# Choosing a barrier and a cryostat for flat conductance steps

**The need.** A group wants to use quantum point contacts as charge detectors and as conductance references. A point contact is a narrow constriction in a two-dimensional electron gas. As the Fermi level rises, its conductance climbs in steps of $2e^2/h$, one for each transverse mode that opens. The reference use needs flat plateaus, the detector use steep risers. The specification combines them: the slope in the middle of the first plateau may be at most one tenth of the slope at the centre of the next riser.

**What is fixed.** The transverse modes are 1.8 meV apart. Fabrication scatters the barrier curvature by ±10% around its design value, and every contact in the batch must pass.

**What can be chosen.**

- The temperature: 4.2 K (a plain helium bath), 1.5 K (a pumped bath) or 0.3 K (a helium-3 system).
- The curvature $\hbar\omega_x$ of the barrier along the current. A small value means a long, gently rounded barrier; a large value means a short, sharp one. The present layout aims at 1.2 meV.

The curves come from a saddle-point model with independent electrons, averaged over the thermal spread of their energies. Acceptable designs lie below the dashed line.

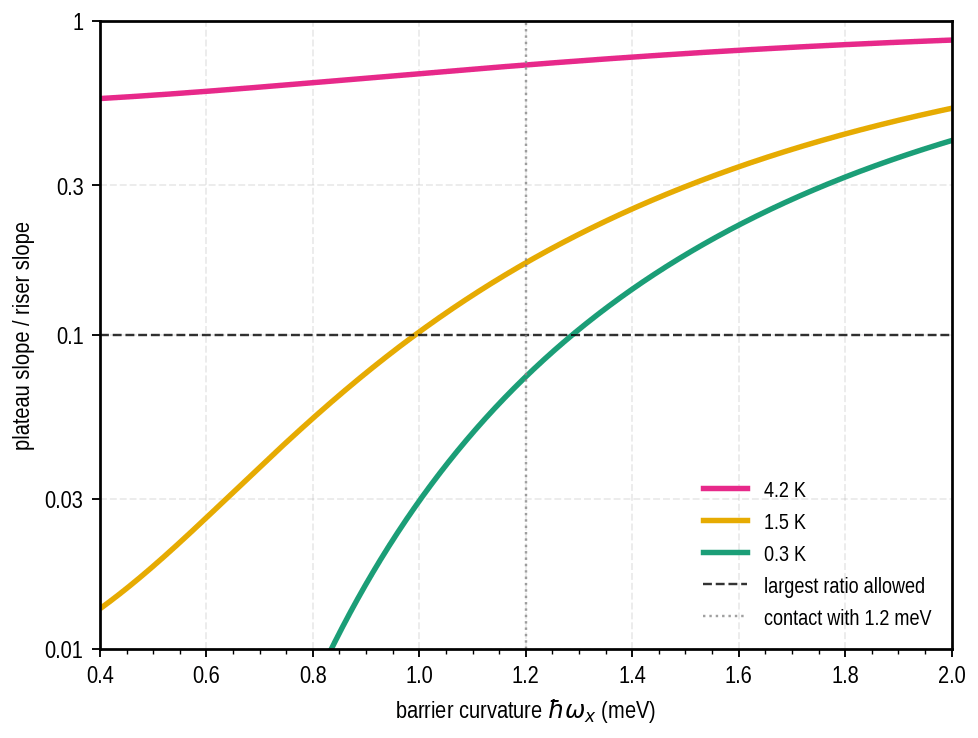

**Step 1: rule out a temperature.** Follow the magenta curve to the left. Even the gentlest barrier drawn leaves it far above the dashed line. Heat alone smears each riser over about $3.5\,k_BT = 1.3$ meV (full width at half maximum), a large part of the 1.8 meV between modes. Reshaping the barrier within this range cannot rescue 4.2 K.

**Step 2: test the present layout.** On the dotted line, only the teal curve is below the limit, so the nominal contact passes at 0.3 K. Now apply the scatter: the sharpest contacts of the batch have $1.1 \times 1.2 = 1.32$ meV. Find that position on the teal curve and compare it with the dashed line. Those contacts fail.

Would a still colder cryostat help? At zero temperature the remaining slope comes from tunnelling through the barrier and reflection above it. With $\hbar\omega_y = 1.8$ meV for the mode spacing, the slope ratio is then close to

$$r_0 \approx \frac{2}{\cosh^2\!\left(\dfrac{\pi\,\omega_y}{2\,\omega_x}\right)}.$$

For 1.32 meV this gives $r_0 \approx 0.107$, still above the limit. No refrigerator can make the whole batch pass; the barrier has to change.

**Step 3: design for 1.5 K.** Find where the yellow curve meets the dashed line. The crossing lies almost on a labelled vertical grid line. That value is the largest curvature any single contact may have, so divide it by 1.1 to get the largest design value: about 0.9 meV. Aiming exactly there would leave the sharpest contacts with no reserve.

Going far to the left also has a price. A gentler barrier needs a longer constriction, which gives disorder more room to scatter electrons and spoil the steps. A moderate step below 0.9 meV is the sensible compromise.

**The choice: $\hbar\omega_x = 0.80$ meV, operated at 1.5 K.**

| | Curvature (meV) | Slope ratio at 1.5 K |
|---|---|---|
| Design value | 0.80 | about 0.055 |
| Sharpest contact, +10% | 0.88 | about 0.07 |
| Specification | – | at most 0.10 |

The worst contact therefore stays about 30% below the permitted ratio, and its curvature could rise by roughly another 0.1 meV before it failed.

**What to change on the layout.** Near its top, the barrier falls by a given energy over a distance proportional to $1/\omega_x$. Going from 1.2 to 0.80 meV stretches that distance by a factor of 1.5. The transverse confinement should stay as it is: the margin holds for a mode spacing of 1.8 meV, so measure that spacing again on the first lengthened contact. If it has shrunk, the steps have moved closer together and part of the margin is gone.

Timing: the run behind this took 0.11 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
